APPENDIX: SQUEEZING BY A SUDDEN CHANGE OF OSCILLATOR FREQUENCY

Conventions. A particle of mass m moves in one dimension under H(t) = p²/2m + mω(t)²x²/2. The frequency is ω₀ for t < 0 and ω₁ after the switch; both are positive, different, and angular frequencies. The centre of the potential stays at x = 0. H₀ and H₁ are the Hamiltonians with ω₀ and ω₁. Their annihilation operators are

a = √(mω₀/2ħ) x + i p/√(2mħω₀),
b = √(mω₁/2ħ) x + i p/√(2mħω₁),

with ground states |0⟩ₐ and |0⟩ᵦ, so that a|0⟩ₐ = 0 and b|0⟩ᵦ = 0. The particle starts in |0⟩ₐ. "Quanta" are counted by n = b†b, that is, in the new oscillator. The squeeze operator for real ζ is S(ζ) = exp[ζ(b² − b†²)/2], and a squeezed vacuum is S(ζ)|0⟩ᵦ with squeezing parameter r = |ζ|. The signed quantity

s = ½ ln(ω₁/ω₀)

is positive when the trap is stiffened and negative when it is softened.

PROBLEM 1. The state across the jump

The frequency changes from ω₀ to ω₁ during 0 < t < τ, and |ω(t)² − ω₀²| ≤ D in this interval. Show that for τ → 0 at fixed D the state after the switch is |0⟩ₐ. Find its variances of x and p.

Solution. Let U(t) be the evolution operator of H(t), and compare U(t)|0⟩ₐ with the state exp(−iω₀t/2)|0⟩ₐ that H₀ alone would produce. Define

|χ(t)⟩ = U†(t) exp(−iω₀t/2)|0⟩ₐ.

Differentiation gives

d|χ⟩/dt = (i/ħ) U†(t) [H(t) − H₀] exp(−iω₀t/2)|0⟩ₐ.

Since U† preserves norms, the distance between the two states at time τ is bounded by

(1/ħ) ∫₀^τ ‖[H(t) − H₀]|0⟩ₐ‖ dt.

Here H(t) − H₀ = m[ω(t)² − ω₀²]x²/2. The ground state is a Gaussian with ⟨x²⟩ = σ₀² = ħ/(2mω₀), and for a centred Gaussian ⟨x⁴⟩ = 3σ₀⁴. Hence ‖x²|0⟩ₐ‖ = √3 ħ/(2mω₀), and

distance ≤ √3 Dτ/(4ω₀).

The right side vanishes for τ → 0. The phase exp(−iω₀τ/2) tends to 1, so the state just after the jump is |0⟩ₐ. Its variances are those of the old ground state:

⟨x²⟩ = ħ/(2mω₀), ⟨p²⟩ = mħω₀/2.

The means of x and p and the symmetrised correlation ½⟨xp + px⟩ are zero.

PROBLEM 2. The old ground state is a squeezed vacuum

Express a through b and b†. Show that |0⟩ₐ is a squeezed vacuum of the new oscillator, and find r.

Solution. Inverting the definition of b gives

x = √(ħ/2mω₁) (b + b†), p = −i √(mħω₁/2) (b − b†).

Inserted into a, these yield

a = ½√(ω₀/ω₁) (b + b†) + ½√(ω₁/ω₀) (b − b†).

Because √(ω₁/ω₀) = e^s, this is

a = b cosh s − b† sinh s.

Now transform b with the squeeze operator. From [b, b†] = 1 it follows that [(b² − b†²)/2, b] = b† and [(b² − b†²)/2, b†] = b. Therefore

d(S b S†)/dζ = S b† S†, d(S b† S†)/dζ = S b S†.

With S(0) = 1 the solution is

S(ζ) b S†(ζ) = b cosh ζ + b† sinh ζ.

The choice ζ = −s makes the right side equal to a. The vector S(−s)|0⟩ᵦ is then annihilated by a, since a S|0⟩ᵦ = S b|0⟩ᵦ = 0. The ground state of H₀ is unique up to a phase, so

|0⟩ₐ = S(−s)|0⟩ᵦ up to a phase, r = |s| = ½ |ln(ω₀/ω₁)|.

The variances of Problem 1 show which variable is squeezed. Measured against the new ground state,

⟨x²⟩ = (ħ/2mω₁) e^(2s), ⟨p²⟩ = (mħω₁/2) e^(−2s).

Softening the trap (s < 0) leaves a state that is too narrow in position for the new potential. Stiffening it (s > 0) leaves a state that is too narrow in momentum. In both cases the smaller variance is the new vacuum value times e^(−2r).

PROBLEM 3. Number of quanta after the jump

Find the distribution P(n) of quanta in the new oscillator, the probability P(0) and the mean ⟨n⟩. Confirm the mean through the energy.

Solution. Write |0⟩ₐ = Σ cₙ|n⟩, where |n⟩ are the number states of H₁. The condition a|0⟩ₐ = 0 reads

b|0⟩ₐ = tanh s · b†|0⟩ₐ.

The component along |0⟩ gives c₁ = 0. The component along |n⟩ with n ≥ 1 gives

√(n+1) cₙ₊₁ = tanh s · √n cₙ₋₁.

All odd coefficients vanish, so quanta appear in pairs. Iterating from c₀ gives, for n = 2k,

|cₙ|² = |c₀|² (2k)!/(4^k k!²) · (tanh s)^(2k).

The binomial series Σ (2k)!/(4^k k!²) z^k = (1 − z)^(−1/2), valid for |z| < 1, is applied with z = tanh² s. The sum is cosh s, and normalisation requires |c₀|² = 1/cosh s. Thus

P(2k) = (1/cosh s) (2k)!/(4^k k!²) (tanh s)^(2k), P(2k+1) = 0.

From the definition of s,

cosh s = (ω₀ + ω₁)/(2√(ω₀ω₁)),
sinh s = (ω₁ − ω₀)/(2√(ω₀ω₁)),

and therefore

P(0) = 2√(ω₀ω₁)/(ω₀ + ω₁).

For the mean, invert the relation of Problem 2 to b = a cosh s + a† sinh s. Acting on |0⟩ₐ, the first term gives zero and the second gives sinh s times a normalised state. The squared norm of b|0⟩ₐ is the mean number:

⟨n⟩ = sinh² s = (ω₀ − ω₁)²/(4ω₀ω₁).

The energy confirms this. With the variances of Problem 1, the mean energy just after the jump is

⟨H₁⟩ = ⟨p²⟩/2m + mω₁²⟨x²⟩/2 = (ħ/4)(ω₀ + ω₁²/ω₀).

Setting it equal to ħω₁(⟨n⟩ + ½) gives ⟨n⟩ = (ω₀² + ω₁²)/(4ω₀ω₁) − ½, which is the same expression.

Both P(0) and ⟨n⟩ are unchanged when ω₀ and ω₁ are exchanged. Since H₁ commutes with b†b, P(n) stays constant after the jump.

PROBLEM 4. The breathing width

Find the position variance at a time t after a sudden jump. At what frequency does it oscillate, and between which limits?

Solution. In the Heisenberg picture under H₁,

x(t) = x cos ω₁t + (p/mω₁) sin ω₁t.

The initial correlation between x and p is zero, so the cross term drops out of the variance:

σ²(t) = (ħ/2mω₀) [cos² ω₁t + (ω₀/ω₁)² sin² ω₁t].

Using cos² = (1 + cos 2ω₁t)/2 and sin² = (1 − cos 2ω₁t)/2, and the definition of s, one finds

σ²(t) = (ħ/2mω₁) [cosh 2s + sinh 2s · cos 2ω₁t].

The variance is a constant plus one harmonic of angular frequency 2ω₁. The width σ is its square root and repeats with the same period π/ω₁. The mean position remains zero throughout.

The extremes occur where cos 2ω₁t = ±1. With σ₁ = √(ħ/2mω₁), the width of the new ground state, they are

σ_min = σ₁ e^(−r), σ_max = σ₁ e^r.

Their ratio e^(2r) is the larger of ω₀/ω₁ and ω₁/ω₀. A measurement of the two extreme widths thus determines r without knowledge of the mass.

The correlation follows in the same way from p(t) = p cos ω₁t − mω₁x sin ω₁t:

½⟨xp + px⟩ = −(ħ/2) sinh 2s · sin 2ω₁t.

It vanishes at the extremes of the width, where the squeezed variable is purely position or purely momentum. Between them the squeezed direction is a combination of both.

PROBLEM 5. A switch of finite duration

Let the frequency follow ω(t) = ω₀/(1 + γt) for 0 ≤ t ≤ τ, with γ = (ω₀/ω₁ − 1)/τ, so that ω(τ) = ω₁. Find ⟨n⟩ at the end of the ramp. Show that it is smaller than after a sudden jump, and that it vanishes for τ → ∞.

Solution. Define the annihilation operator of the instantaneous frequency,

b(t) = √(mω/2ħ) x(t) + i p(t)/√(2mħω),

with x(t) and p(t) in the Heisenberg picture. The equations dx/dt = p/m and dp/dt = −mω²x contribute −iωb. The explicit time dependence of ω contributes (1/2ω)(dω/dt) b†. Together,

db/dt = −iω b + (1/2ω)(dω/dt) b†.

For the given ramp dω/dt = qω² with the constant q = −γ/ω₀. Use the phase φ = ∫ω dt as the variable. Then

db/dφ = −i b + (q/2) b†, db†/dφ = (q/2) b + i b†.

The coefficient matrix K of this system is constant, and its square is (q²/4 − 1) times the unit matrix. With κ² = q²/4 − 1 its exponential is

exp(Kφ) = cosh κφ + K sinh(κφ)/κ.

Let Φ be the phase accumulated over the whole ramp. Integrating dω/ω = q dφ gives qΦ = ln(ω₁/ω₀) = 2s, and integrating dω/ω² = q dt gives qτ = 1/ω₀ − 1/ω₁. Hence

Φ = 2sτ ω₀ω₁/(ω₁ − ω₀), κΦ = √(s² − Φ²) ≡ y.

At t = 0 the operator b(t) is a. At the end it is αa + βa† with

α = cosh y − iΦ sinh(y)/y, β = s sinh(y)/y.

Since a|0⟩ₐ = 0, the mean number is |β|²:

⟨n⟩ = s² sinh²(y)/y², y² = s² − Φ².

For τ → 0 one has Φ → 0 and y → |s|, which returns ⟨n⟩ = sinh² s.

For 0 < Φ < |s| the number y is real and smaller than |s|. The series sinh(y)/y = 1 + y²/6 + … has positive coefficients, so it grows with y, and ⟨n⟩ lies below sinh² s. At Φ = |s| the ratio is 1. For Φ > |s| put y = iz with z = √(Φ² − s²). Then

⟨n⟩ = s² sin²(z)/z² ≤ s²/(Φ² − s²).

Because |sin(z)/z| ≤ 1 < sinh|s|/|s|, this too lies below the sudden value. Since Φ is proportional to τ, the bound tends to zero for τ → ∞.

The final state is still a squeezed vacuum. In the Schrödinger picture it is annihilated by α*b − βb†, where b now belongs to ω₁. A change of the phase of b makes both coefficients real up to a common phase, which is the form found in Problem 2. Since |α|² − |β|² = 1, the squeezing parameter at the end of the ramp is r_τ = arsinh|β|, and P(0) = 1/√(1 + ⟨n⟩).

PROBLEM 6. A trapped ¹⁷¹Yb⁺ ion under a fast voltage switch

One ¹⁷¹Yb⁺ ion, of mass 171 amu, is in the motional ground state along one axis of a model trap. The initial frequency ω₀/2π has the assumed value 2 MHz. The potential along this axis is harmonic, its curvature is proportional to the electrode voltage, and its centre does not move. The voltage is lowered from 160 V to 10 V.

(a) Treat the switch as sudden. Find r, ⟨n⟩, the first probabilities and the breathing of the width.
(b) Let the switch last 20 ns and follow the ramp of Problem 5. How much does ⟨n⟩ change?
(c) Repeat (b) for a duration of 2000 ns.

Solution. (a) Since mω² is proportional to the voltage V, the frequencies obey ω₁/ω₀ = √(V₁/V₀), and the squeezing parameter is

r = ¼ |ln(V₀/V₁)|.

The new frequency is ω₁/2π = 0.500 MHz, and r = 0.693. The position variance just after the jump is 0.250 times that of the new ground state.

Problem 3 gives

⟨n⟩ = 0.5625,
P(0) = 0.800, P(2) = 0.144, P(4) = 0.0389.

The mean energy divided by Planck's constant falls from 1.00 MHz to 0.531 MHz. The ion therefore loses energy in the switch although it gains quanta, because each new quantum is smaller.

The width starts at σ₀ = 3.84 nm. The new ground state would have σ₁ = 7.69 nm. The ion's wave packet expands to 15.4 nm after half a breathing period and then contracts again. The full period is π/ω₁ = 1000 ns, so the width breathes at 1.00 MHz, twice the new trap frequency.

(b) The ramp ω = ω₀/(1 + γt) corresponds to the voltage V(t) = V₀/(1 + γt)². The phase accumulated during the switch is Φ = 0.116 rad, which is smaller than r, so y is real. Problem 5 gives

⟨n⟩ = 0.5601, r_τ = 0.692.

The mean number is lower than the sudden value by 0.44 percent. The general bound of Problem 1, with D = ω₀² − ω₁², limits the distance between the final state and the old ground state, apart from a phase, to 0.102.

(c) For the longer ramp Φ = 11.6 rad exceeds r, and the sine form applies:

⟨n⟩ = 0.0024, P(0) = 0.9988.

The same two voltages thus give a squeezed vacuum with r_τ = 0.049 instead of 0.693. 

The plot below shows ⟨n⟩ at the end of the ramp against its duration τ, with ω₀/2π = 2 MHz and the voltage lowered from 160 V to 10 V throughout. The switch of part (b) lies on the plateau at the sudden value, whereas that of part (c) lies far beyond the drop, where ⟨n⟩ is close to zero.

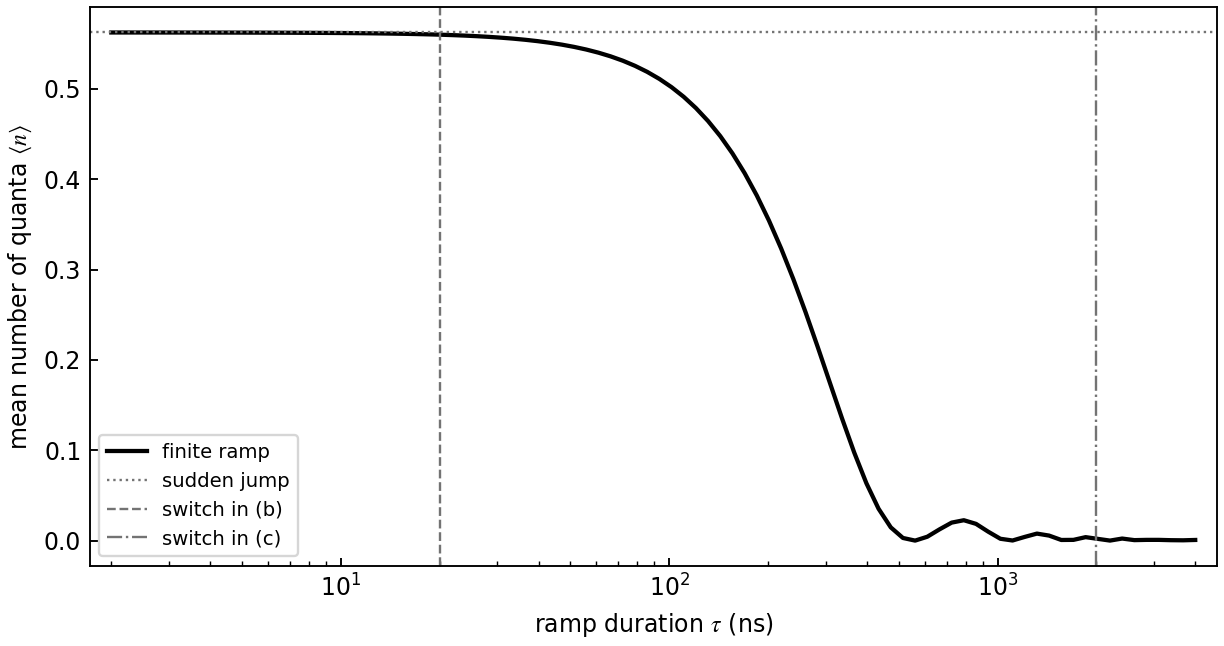

